# Reading a map of dissolution steps

In this model of a silver–gold alloy in acid at 300 K, a silver atom dissolves at a rate $k_E(n)$ set by its number of bonds $n$, each worth 0.15 eV. The neighbours drawn stay fixed. Why does the map form flat grey bands instead of one smooth ramp?

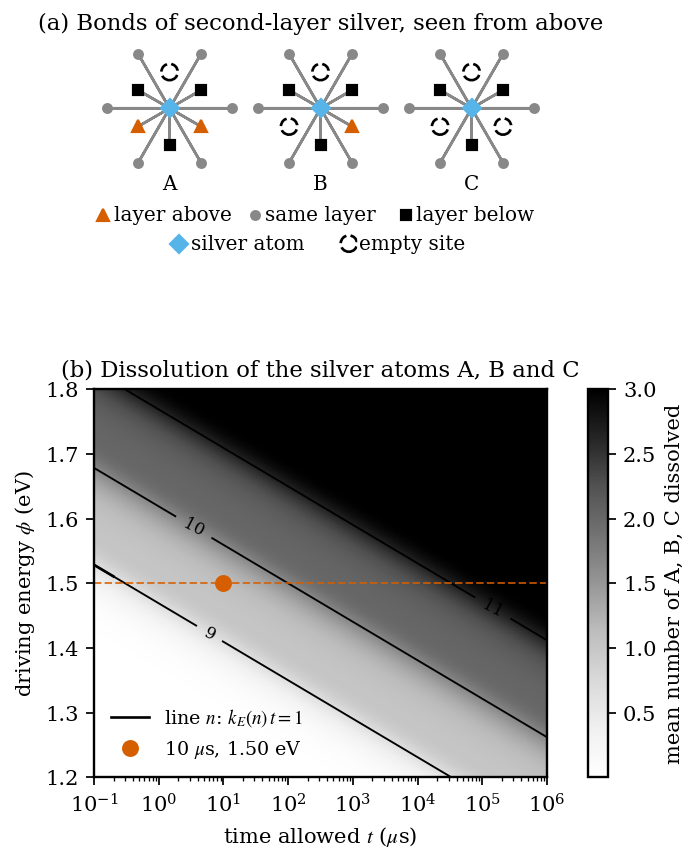

**1. Match atoms to lines.** Count the spokes of A, B and C in (a). Each count names a line in (b), on which that atom has had one mean lifetime to dissolve: a 63% chance of being gone.

**2. Place the orange dot.** It lies above one line and below the next two. The shade there says how many atoms have probably left; your counts say which.

**3. Measure the gap.** Follow the dashed line from line 10 to line 11. The time grows by about 2.5 decades, the price of one extra bond: $e^{0.15/0.02585}\approx 330$.

**4. Compare it with the blur.** Random escape takes an atom from 10% to 90% likely gone while time grows by $\ln 10/\ln(1/0.9)\approx 22$, or 1.3 decades. This is narrower than the gap, so a band survives between steps. With bonds half as strong, the gap would shrink to about 1.3 decades and the bands would nearly vanish.